# Grading length of a GaInP-to-InP junction in a gold-catalysed nanowire

## Problem

A cylindrical wire of radius $R$ = 20 nm grows along its axis $z$ from a liquid Au–In–Ga droplet on its flat top facet. In the steady state it deposits $\mathrm{Ga}_x\mathrm{In}_{1-x}\mathrm{P}$ with a gallium fraction $x_0$ = 0.30 at the rate $v$ = 0.5 nm/s. At time $t=0$, when the facet is at $z=0$, the gallium source is switched off. Growth continues at the same rate with indium and phosphorus.

Treat the wire as a model system with the following premises.

1. The droplet is a spherical cap whose base covers the top facet. Its contact angle $\beta$ is measured through the liquid. Both $R$ and $\beta$ stay constant during growth.
2. The droplet holds a fixed total of $N$ atoms of gold, indium and gallium, each occupying a volume $\Omega_L$. Its phosphorus content is set to zero. The gold stays in the droplet, and the indium supply makes up for the group-III atoms that pass into the solid.
3. The liquid is well mixed. Let $y$ be the number of gallium atoms in the droplet divided by $N$, and let $x$ be the fraction of cation sites that gallium occupies in the layer being deposited. Then $x=Ky$, with a constant distribution coefficient $K$.
4. Gallium leaves the droplet through the growth front and by no other path, and it does not diffuse in the solid. In parts (a) to (e), no gallium reaches the droplet after $t=0$, either from the gas or along the sidewalls.
5. The solid has a volume $\Omega$ per cation–anion pair, independent of $x$.

The parameters in the table are assumed, and the numerical results are those of the model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Contact angle | $\beta$ | 120° |
| Volume per atom in the liquid | $\Omega_L$ | 0.020 nm³ |
| Volume per pair in the solid | $\Omega$ | 0.050 nm³ |
| Distribution coefficient | $K$ | 10 |
| Slope of the band gap with $x$ | $b$ | 0.7 eV |

**(a)** Find the number of atoms in the droplet and the number of gallium atoms that it holds at $t=0$.

**(b)** Derive the composition profile $x(z)$ for $z\ge 0$ and evaluate its decay length $\ell$, the grading length.

**(c)** Find the width $w$ over which $x$ falls from $\tfrac{9}{10}x_0$ to $\tfrac{1}{10}x_0$, and the decay time of the gallium content. Verify that the tail contains all the gallium stored in the droplet. Does slower growth or a pause in growth sharpen the junction?

**(d)** Show that $\ell\propto R$ for droplets of the same shape and composition. Evaluate $\ell$ and $w$ for radii of 10 nm and 40 nm, and find the largest radius for which $w$ does not exceed 10 nm.

**(e)** Take the local band gap to be $E_g=E_{\mathrm{InP}}+bx$, with no strain or confinement terms. For $E_{\mathrm{InP}}$ use the gap of bulk zinc-blende InP at 300 K, 1.35 eV (compiled value, listed by Wing, 2021). At what distance from the switching plane has the excess gap fallen to $k_BT$ at this temperature?

**(f)** In a second growth run the gallium supply to the droplet does not stop at once but decays as $\exp(-t/\tau_s)$. The distribution coefficient has an unknown value $K'$, while $\beta$, $\Omega$, $\Omega_L$ and $v$ are as above for every wire. Define the integrated tail length

$$L=\frac{1}{x_0}\int_0^\infty x(z)\,dz .$$

The readings supplied for this exercise are $L_1$ = 11.0 nm for a wire of radius $R_1$ = 15 nm and $L_2$ = 23.0 nm for a wire of radius $R_2$ = 35 nm. Find $K'$ and $\tau_s$.

## Solution

### (a) Contents of the droplet

A cap with base radius $R$ and contact angle $\beta$ is part of a sphere of radius $\rho=R/\sin\beta$, and its height is $H=\rho(1-\cos\beta)$. At a depth $u$ below the apex, its horizontal section is a disc of squared radius $\rho^2-(\rho-u)^2=2\rho u-u^2$. Adding the discs gives the volume

$$V_d=\int_0^H\pi\,(2\rho u-u^2)\,du=\frac{\pi\rho^3}{3}(1-\cos\beta)^2(2+\cos\beta).$$

In terms of the wire radius,

$$V_d=\frac{\pi R^3}{3}f(\beta),\qquad f(\beta)=\frac{(1-\cos\beta)^2(2+\cos\beta)}{\sin^3\beta}.\tag{1}$$

By premise 2 the number of atoms is

$$N=\frac{V_d}{\Omega_L}=\frac{\pi R^3f(\beta)}{3\Omega_L}.\tag{2}$$

For the assumed angle $f$ = 5.20, so that

$V_d$ = (π/3) × (20 nm)³ × 5.20 = 4.35 × 10⁴ nm³,

$N$ = (4.35 × 10⁴ nm³)/(0.020 nm³) = **2.18 × 10⁶ atoms**.

At the moment of switching, the liquid has the composition that feeds the steady-state solid, $y_0=x_0/K$ = 0.0300. The gallium stored in the droplet is therefore

$N_{\mathrm{Ga}}(0)=Ny_0$ = 2.18 × 10⁶ × 0.0300 = **6.53 × 10⁴ atoms**.

### (b) Composition profile

When the facet advances by $dz$, the wire gains the volume $\pi R^2dz$. This volume contains $\pi R^2dz/\Omega$ pairs and hence the same number of cation sites. Gallium fills a fraction $x$ of these sites. By premise 4 every one of these gallium atoms comes from the droplet and none is replaced, so

$$d(Ny)=-x\,\frac{\pi R^2}{\Omega}\,dz.\tag{3}$$

Since $N$ and $K$ are constant and $y=x/K$, the left side equals $(N/K)\,dx$. Equation (3) becomes

$$\frac{dx}{dz}=-\frac{K\pi R^2}{N\Omega}\,x .$$

The gallium content of the droplet is continuous at the switch, which gives the initial condition $x(0)=x_0$. Separating the variables and integrating from the switching plane yields

$$\boxed{\,x(z)=x_0\,e^{-z/\ell},\qquad \ell=\frac{N\Omega}{K\pi R^2}\,}\tag{4}$$

Because gallium does not diffuse in the solid, each layer keeps the composition with which it was deposited, and (4) is the profile in the finished wire. It holds under premises 1 to 5.

The numbers $N$ and $K$ have no dimension, so $\ell$ is a volume divided by an area, which is a length. The factor $N\Omega/(\pi R^2)$ is the length of wire that has as many cation sites as the droplet has atoms. The grading length is this length divided by $K$, because each new cation site removes on average $Ky$ gallium atoms from the droplet.

The cross-section is $\pi R^2$ = 1257 nm², and

$\ell$ = (2.18 × 10⁶ × 0.050 nm³)/(10 × 1257 nm²) = **8.66 nm**.

### (c) Width, decay time and gallium balance

By (4), the composition reaches a fraction $p$ of its initial value at $z=\ell\ln(1/p)$. The distance between the planes with $p=9/10$ and $p=1/10$ is

$$w=\ell\left(\ln 10-\ln\frac{10}{9}\right)=\ell\ln 9.\tag{5}$$

This gives $w$ = 8.66 nm × 2.197 = **19.0 nm**. The initial composition $x_0$ has cancelled from the width.

At a constant growth rate $z=vt$, so both $x$ and $y$ decay as $e^{-t/\tau}$ with $\tau=\ell/v$:

$\tau$ = (8.66 nm)/(0.5 nm/s) = **17.3 s**.

The table follows the solid and the droplet over three grading lengths.

| $z/\ell$ | $z$ (nm) | $t$ (s) | $x$ | Ga atoms left in the droplet |
|---|---|---|---|---|
| 0 | 0 | 0 | 0.30 | 6.53 × 10⁴ |
| 1 | 8.66 | 17.3 | 0.110 | 2.40 × 10⁴ |
| 2 | 17.3 | 34.6 | 0.0406 | 8840 |
| 3 | 26.0 | 52.0 | 0.0149 | 3250 |

The number of gallium atoms in the whole tail is

$$\frac{\pi R^2}{\Omega}\int_0^\infty x_0e^{-z/\ell}\,dz=\frac{\pi R^2}{\Omega}\,x_0\ell=\frac{Nx_0}{K}=Ny_0 .$$

Numerically, the wire has $\pi R^2/\Omega$ = 2.51 × 10⁴ cation sites per nanometre, and

(2.51 × 10⁴ nm⁻¹) × 0.30 × (8.66 nm) = 6.53 × 10⁴ atoms,

which is the store found in (a). The tail thus holds as much gallium as a segment of length $\ell$ with the original composition $x_0$.

Time does not appear in the balance (3). At fixed $N$ and $K$, slower growth lengthens $\tau$ and leaves $\ell$ unchanged. During a pause $dz=0$, so no gallium leaves the droplet, and the profile resumes from the same value of $x$ when growth restarts. **Neither slower growth nor a pause sharpens the junction in this model.**

### (d) Dependence on the radius

Equation (4) has $R^2$ in the denominator, but $N$ also depends on $R$. Substituting (2) gives

$$\boxed{\,\ell=\frac{f(\beta)\,\Omega}{3K\,\Omega_L}\,R\,}\tag{6}$$

Droplets of the same shape have the same $f(\beta)$, and droplets of the same composition are assigned the same $\Omega_L$ and $K$. The coefficient of $R$ is then a constant, and $\ell\propto R$. Doubling the radius multiplies the stored gallium by 8 and the area through which it leaves by 4, so the tail becomes twice as long.

Inserting the grading length (6) into the profile (4) gives the tails plotted for radii of 10, 20 and 40 nm, with $x_0$ = 0.30, $\beta$ = 120° and $K$ = 10 held fixed. All three start from the same composition, and each doubling of the radius stretches the curve along $z$ by a factor of 2. The width $w$ is the distance between the points where a curve crosses the marked levels $\tfrac{9}{10}x_0$ and $\tfrac{1}{10}x_0$, so it doubles as well.

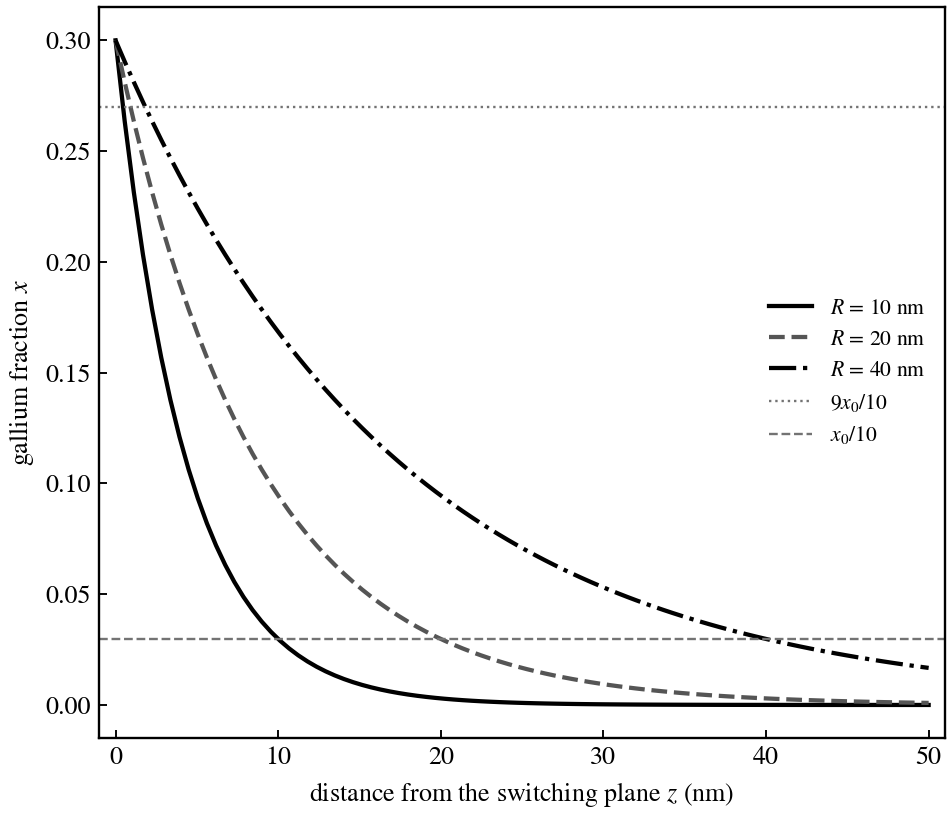

With the assumed parameters,

$\ell/R$ = (5.20 × 0.050 nm³)/(3 × 10 × 0.020 nm³) = 0.433.

For the three radii, at the same growth rate, the results are:

| $R$ (nm) | $N$ | $\ell$ (nm) | $w$ (nm) | $\tau$ (s) |
|---|---|---|---|---|
| 10 | 2.72 × 10⁵ | 4.33 | 9.51 | 8.66 |
| 20 | 2.18 × 10⁶ | 8.66 | 19.0 | 17.3 |
| 40 | 1.74 × 10⁷ | 17.3 | 38.1 | 34.6 |

By (5) and (6), the width increases in proportion to the radius. The condition $w\le w_{\max}$ therefore requires

$$R\le R_{\max}=\frac{w_{\max}}{(\ell/R)\ln 9}.$$

Hence $R_{\max}$ = (10 nm)/(0.433 × 2.197) = **10.5 nm**.

### (e) Grading of the band gap

Inserting (4) into the assumed linear law gives

$$E_g(z)=E_{\mathrm{InP}}+bx_0\,e^{-z/\ell}.$$

At the switching plane the excess gap is $bx_0$ = 0.7 eV × 0.30 = 0.210 eV. The local gap of the model wire therefore falls from 1.56 eV towards 1.35 eV, with the same decay length as the composition.

At 300 K the thermal energy is $k_BT$ = 25.9 meV, which is smaller than $bx_0$. The equation $bx_0e^{-z/\ell}=k_BT$ then has the positive solution

$$z_T=\ell\,\ln\frac{bx_0}{k_BT}.$$

The energy ratio is (210 meV)/(25.9 meV) = 8.12. For the wire of radius 20 nm,

$z_T$ = 8.66 nm × ln(8.12) = **18.1 nm**.

### (f) Droplet reservoir and a decaying supply

Let $J(t)$ be the number of gallium atoms that reach the droplet per unit time. The balance (3), written per unit time and with this supply added, is

$$N\frac{dy}{dt}=J(t)-x\,\frac{\pi R^2v}{\Omega}.$$

In the steady state before the switch the left side vanishes, so $J(0)=x_0\pi R^2v/\Omega$. Afterwards $J(t)=J(0)\,e^{-t/\tau_s}$. Put $z=vt$ and $y=x/K'$, and divide by $\pi R^2v/\Omega$. The result is

$$\ell'\,\frac{dx}{dz}+x=x_0\,e^{-z/s},\qquad s=v\tau_s,\tag{7}$$

where $\ell'$ is the length (6) with $K'$ in place of $K$, and $s$ is the length grown during one decay time of the supply.

For $s\ne\ell'$, a particular solution of (7) is $x_0\,s\,e^{-z/s}/(s-\ell')$. Adding the multiple of $e^{-z/\ell'}$ that makes $x(0)=x_0$ gives

$$x(z)=x_0\,\frac{\ell' e^{-z/\ell'}-s\,e^{-z/s}}{\ell'-s}.\tag{8}$$

For $s\to\ell'$ this tends to $x_0(1+z/\ell')\,e^{-z/\ell'}$. For $s\to0$ it reduces to the single exponential of part (b).

To obtain $L$, integrate (7) from zero to infinity. Since $x$ falls from $x_0$ to zero, the three terms give $-\ell'x_0+x_0L=x_0s$. Therefore

$$L=\ell'+s=\frac{f(\beta)\,\Omega}{3K'\Omega_L}\,R+v\tau_s.\tag{9}$$

At a common growth rate, $L$ is a linear function of $R$. Its slope $m$ comes from the droplet reservoir, and its intercept comes from the decay of the supply. The two readings give

$m=(L_2-L_1)/(R_2-R_1)$ = (12 nm)/(20 nm) = 0.600,

$s=L_1-mR_1$ = 11.0 nm − 0.600 × 15 nm = 2 nm.

Solving the two terms of (9) for the unknowns,

$K'=f\Omega/(3m\Omega_L)$ = (5.20 × 0.050 nm³)/(3 × 0.600 × 0.020 nm³) = **7.22**,

$\tau_s=s/v$ = (2 nm)/(0.5 nm/s) = **4 s**.

The reservoir grading lengths in this run are $\ell'=mR$ = 9 nm for the thinner wire and 21 nm for the thicker one. Both exceed $s$, so the droplet supplies the larger part of the gallium in each tail. An instantaneous cut-off of the supply would shorten $L$ by 2 nm in each wire and leave these two reservoir lengths unchanged.